# Optimum retaining-ring pressure across a gap

## Result

A rigid flat wafer and a rigid flat retaining ring press on a stacked pad and are separated by a gap of width $g$. The pad has a Winkler stiffness $k$ (pressure per unit deflection) and a shear stiffness $T$ (force per unit length). Let $p_w$ and $p_r$ be the contact pressures in the interior of the wafer face and of the ring face. The wafer pressure is uniform up to the edge, with neither a concentrated edge load nor a loss of contact, if and only if

$$\boxed{\frac{p_r}{p_w}=\cosh\frac{g}{L},\qquad L=\sqrt{\frac{T}{k}}}\tag{1}$$

The ring pressure obtained by dividing the total ring load by the area of the ring face is a different quantity, because the ring carries concentrated loads at both of its edges. For a ring of width $w$ with unloaded pad outside it, this mean pressure $P_r$ at the optimum is

$$\boxed{\frac{P_r}{p_w}=\cosh\frac{g}{L}+\frac{L}{w}\,e^{g/L}}\tag{2}$$

At the optimum the wafer has no edge load, so its mean pressure equals $p_w$.

## Premises and conventions

1. **Geometry.** The edges are straight and parallel, and all quantities depend on one coordinate $x$. The wafer occupies $x<0$, the gap $0<x<g$, and the ring $g<x<g+w$. The wafer is wide, and its far edge is treated in the same way. A later section replaces the straight edge by a circular one.
2. **Rigid bodies.** Wafer and ring are flat, do not tilt, and touch the pad without friction or adhesion. Contact can push on the pad but cannot pull on it.
3. **Subpad.** The compliant subpad, of thickness $h_s$, acts as independent vertical springs. With lateral strain blocked and uniaxial-strain modulus $M_s$, a deflection $u$ gives the strain $u/h_s$ and the reaction $M_su/h_s$. Hence $k=M_s/h_s$.
4. **Top sheet.** The stiff top sheet, of thickness $h_t$ and shear modulus $G_t$, keeps its thickness, and its cross-sections stay vertical. It deforms in transverse shear with a strain $u'$ that is uniform through the thickness. The shear force per unit length along the edge is therefore $G_th_tu'$, so $T=G_th_t$.
5. **Loading.** The response is static and linear, and slopes are small. The unloaded pad is flat and extends far beyond the ring.

The deflection $u$ and the contact pressure $p$ are positive downward. A prime denotes $d/dx$. The abbreviation $\gamma=g/L$ is used throughout.

## Proof

### Step 1: Balance of the top sheet

Consider a strip of the sheet between $x$ and $x+dx$. The downward forces per unit length along the edge are:

- the contact force $p\,dx$;
- the subpad force $-ku\,dx$;
- the difference of the shear forces on the two cut faces, $T u'(x+dx)-Tu'(x)=Tu''dx$.

Their sum is zero, so

$$p=ku-Tu''.\tag{3}$$

The deflection $u$ is continuous, since a jump would require an infinite shear strain. The slope $u'$ may jump where a concentrated load acts.

### Step 2: Pressure under the flat faces

Where the wafer touches the pad, $u=u_w$ is constant and $u''=0$. The same holds under the ring with $u=u_r$. Equation (3) then gives

$$p_w=ku_w,\qquad p_r=ku_r.\tag{4}$$

The ratio of interior pressures is thus the ratio of the two deflections.

### Step 3: Concentrated load at the wafer edge

Integrate (3) from $x=-\varepsilon$ to $x=\varepsilon$ and let $\varepsilon\to0$. The term $ku$ is bounded and contributes nothing in the limit. The slope under the wafer is zero. The remaining contribution is a line load, a force per unit length of edge:

$$F_w=-T\left[u'(0^+)-u'(0^-)\right]=-Tu'(0^+).\tag{5}$$

A positive $F_w$ presses the pad down at the wafer edge.

### Step 4: Deflection in the gap

No body touches the pad in the gap, so $p=0$ and (3) becomes

$$L^2u''=u,\qquad u(0)=u_w,\qquad u(g)=u_r.$$

The functions $\sinh[(g-x)/L]$ and $\sinh(x/L)$ both solve the differential equation, and each vanishes at one end of the gap. Matching the two end values gives

$$u(x)=\frac{u_w\sinh\dfrac{g-x}{L}+u_r\sinh\dfrac{x}{L}}{\sinh\gamma}.\tag{6}$$

Its slope at the wafer edge is

$$u'(0^+)=\frac{u_r-u_w\cosh\gamma}{L\sinh\gamma}.$$

Insert this in (5). Since $T=kL^2$, the factor $T/L$ equals $kL$, and (4) converts deflections to pressures:

$$F_w=L\,\frac{p_w\cosh\gamma-p_r}{\sinh\gamma}.\tag{7}$$

The line load vanishes precisely when $p_r=p_w\cosh\gamma$, which is (1).

At the inner edge of the ring the slope jumps from $u'(g^-)$ to zero. The same integration of (3) gives

$$F_i=Tu'(g^-)=L\,\frac{p_r\cosh\gamma-p_w}{\sinh\gamma}.\tag{8}$$

Contact without adhesion requires $F_w\ge0$ and $F_i\ge0$. Full contact at both edges of the gap, and with it (7), therefore holds for

$$\frac1{\cosh\gamma}\le\frac{p_r}{p_w}\le\cosh\gamma.$$

### Step 5: Why a higher ring pressure is not better

Suppose $p_r/p_w>\cosh\gamma$. Equation (7) would then demand a negative edge load, which contact cannot supply. The pad must separate from part of the wafer.

A separated interval cannot lie wholly inside the wafer face. Within it $p=0$, so $u''=u/L^2$. At both of its ends $u=u_w>0$, and the solution is a positive hyperbolic cosine profile, which is convex and falls below $u_w$ between the ends. The pad would then penetrate the wafer. The separated interval therefore reaches the wafer edge and occupies $-b<x<0$ with some width $b>0$.

At the point $x=-b$, two conditions apply:

- the line load $-Tu'(-b^+)$ cannot be negative, so $u'(-b^+)\le0$;
- the pad cannot enter the wafer, so $u'(-b^+)\ge0$.

Hence $u'(-b^+)=0$. Together with $u(-b)=u_w$ this fixes the solution in the separated band and the gap:

$$u(x)=u_w\cosh\frac{x+b}{L},\qquad -b\le x\le g.$$

It satisfies $u\ge u_w$ throughout the band, as required. The condition $u(g)=u_r$ gives

$$b=L\,\operatorname{arcosh}\frac{p_r}{p_w}-g.\tag{9}$$

This width is positive exactly when $p_r/p_w>\cosh\gamma$. Within the band the wafer pressure is zero.

For a smaller ratio, $1/\cosh\gamma\le p_r/p_w<\cosh\gamma$, equation (7) gives a positive line load. For a ratio below $1/\cosh\gamma$, the pad separates from the inner part of the ring. The wafer edge then still carries a positive load, because the deflection falls from $u_w$ on leaving the wafer: a profile that starts with $u'(0^+)\ge0$ would rise across the free region and could not reach $u_r<u_w$.

The three cases are therefore:

| Ratio of interior pressures | State of the wafer edge |
|---|---|
| $p_r/p_w<\cosh\gamma$ | concentrated load, $F_w>0$ |
| $p_r/p_w=\cosh\gamma$ | uniform pressure up to the edge |
| $p_r/p_w>\cosh\gamma$ | no contact over the width $b$ |

This proves both directions of (1). $\square$

### Step 6: Mean pressure on the ring

At the optimum, $p_r=p_w\cosh\gamma$. Equation (8) then becomes

$$F_i=Lp_w\,\frac{\cosh^2\gamma-1}{\sinh\gamma}=Lp_w\sinh\gamma.$$

Outside the ring the pad is free, so $L^2u''=u$ again. The solution that vanishes far away is

$$u(x)=u_r\,e^{-(x-g-w)/L}.$$

The slope jumps from zero to $-u_r/L$ at the outer edge. The line load there is

$$F_o=\frac{Tu_r}{L}=Lp_r=Lp_w\cosh\gamma.$$

The total ring load per unit length is $p_rw+F_i+F_o$. Division by $w$ gives

$$P_r=p_w\left[\cosh\gamma+\frac Lw(\sinh\gamma+\cosh\gamma)\right],$$

and $\sinh\gamma+\cosh\gamma=e^\gamma$ yields (2). $\square$

The force balance confirms this result. The shear force $Tu'$ vanishes under the wafer and far outside the ring, so the ring load must equal the subpad reaction over the gap, the ring face and the outer region. These three parts are

$$\int_0^g ku\,dx=Lp_w\sinh\gamma,\qquad p_rw,\qquad \int_{g+w}^{\infty}ku\,dx=Lp_r,$$

and their sum is the ring load found above.

## The stacked pad in terms of its layers

With $T=G_th_t$ and $k=M_s/h_s$,

$$L=\sqrt{\frac{G_th_th_s}{M_s}},\qquad \frac{p_r}{p_w}=\cosh\!\left(g\sqrt{\frac{M_s}{G_th_th_s}}\right).\tag{10}$$

A larger shear modulus or thickness of the top sheet increases $L$. So does a thicker or softer subpad. Each of these changes lowers the optimum ratio of interior pressures at a fixed gap, because $\cosh$ increases with its positive argument.

## Circular wafer edge

Let the wafer have radius $a$ and let the ring be concentric with it. The shear force across a circle of radius $r$ is $2\pi rTu'(r)$, where the prime now denotes $d/dr$. Vertical balance in the free gap gives

$$\frac{L^2}{r}\frac{d}{dr}\left(r\frac{du}{dr}\right)=u.$$

The solutions are the modified Bessel functions $I_0(r/L)$ and $K_0(r/L)$. Zero edge load again means zero slope, so the conditions are $u(a)=u_w$ and $u'(a)=0$.

Since $I_0'=I_1$ and $K_0'=-K_1$, the slope condition is met by

$$u=C\left[K_1(\rho)I_0(r/L)+I_1(\rho)K_0(r/L)\right],\qquad \rho=\frac aL.$$

The Wronskian relation $I_0(\rho)K_1(\rho)+I_1(\rho)K_0(\rho)=1/\rho$ and $u(a)=u_w$ give $C=\rho u_w$. At the inner edge of the ring, $r=a+g$, and therefore

$$\frac{p_r}{p_w}=\rho\left[K_1(\rho)I_0(\rho+\gamma)+I_1(\rho)K_0(\rho+\gamma)\right].\tag{11}$$

This is the counterpart of (1) for a circular edge.

## Numerical illustration

Consider a model stacked pad with a top sheet of thickness $h_t=$ 2 mm and a subpad of thickness $h_s=$ 1 mm. The shear modulus of the sheet is assumed to be $G_t=$ 50 MPa, and the uniaxial-strain modulus of the subpad is assumed to be $M_s=$ 10 MPa. The gap is $g=$ 1 mm, the ring width is $w=$ 25 mm, and the interior wafer pressure is $p_w=$ 20 kPa. The results below belong to this model.

**Pad constants.** The layer formulas give

- $T=G_th_t=$ 1.00 × 10⁵ N/m;
- $k=M_s/h_s=$ 10 MPa/mm;
- $L=\sqrt{T/k}=$ 3.16 mm;
- $\gamma=g/L=$ 0.316.

**Optimum.** Equation (1) gives $p_r/p_w=$ 1.05042, so the interior ring pressure is $p_r=$ 21.0 kPa. Equation (2) gives a mean ring pressure of $P_r=$ 24.5 kPa, or 1.22 times the wafer pressure. The ring load to be applied is $P_rw=$ 612 N per metre of ring length.

The mean ring pressure at the optimum exceeds the interior ring pressure at every gap width shown, and the difference grows as the gap widens. Both are plotted relative to $p_w$ against $g$, with $L=$ 3.16 mm and $w=$ 25 mm held fixed.

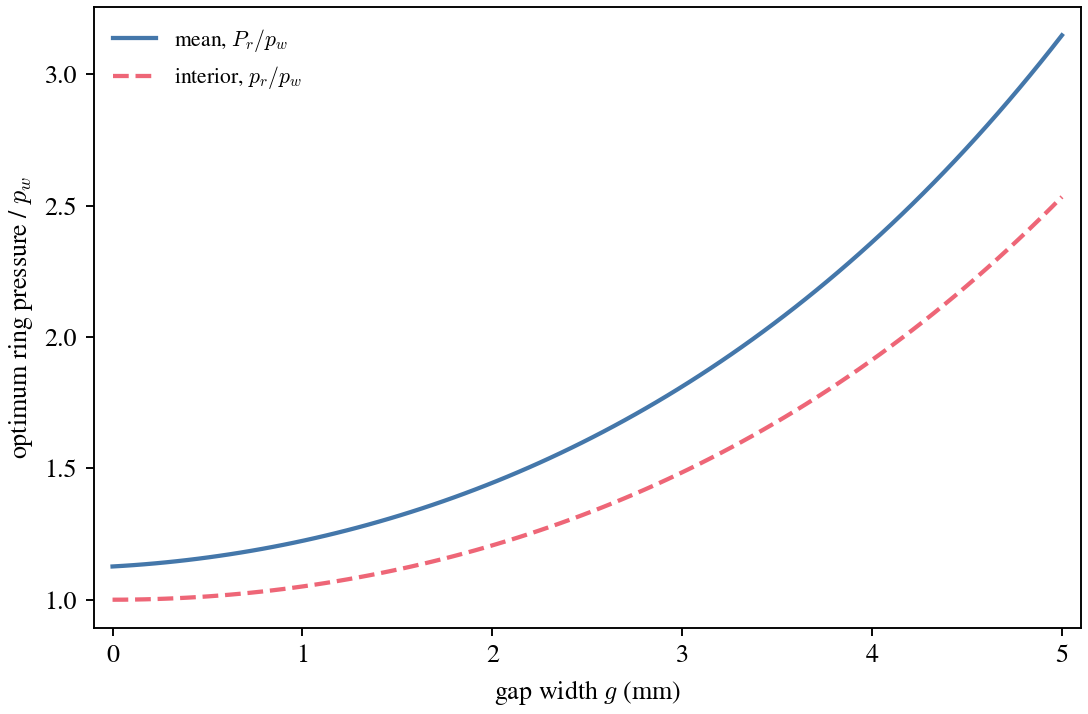

**Deflections.** The pad is pressed down by $u_w=$ 2 µm under the wafer and by $u_r=$ 2.10 µm under the ring. The steepest slope at the optimum lies just outside the ring, where its magnitude is $u_r/L=$ 6.64 × 10⁻⁴. This is below one thousandth, consistent with the small-slope premise.

**Ring pressure too low.** If the interior pressures are equal, (7) reduces to $F_w=Lp_w\tanh(\gamma/2)$. The wafer edge then carries a line load of 9.92 N/m.

**Ring pressure too high.** If the interior ratio is raised to 1.1, (9) gives a band of width $b=$ 0.403 mm at the wafer edge that loses contact with the pad.

**Circular edge.** For a wafer of radius $a=$ 150 mm, (11) gives $p_r/p_w=$ 1.05031. It differs from the straight-edge ratio by less than one part in a thousand.

For this model pad, the wafer pressure is uniform up to the straight edge at an interior ring pressure of 21.0 kPa, which requires a mean ring pressure of 24.5 kPa.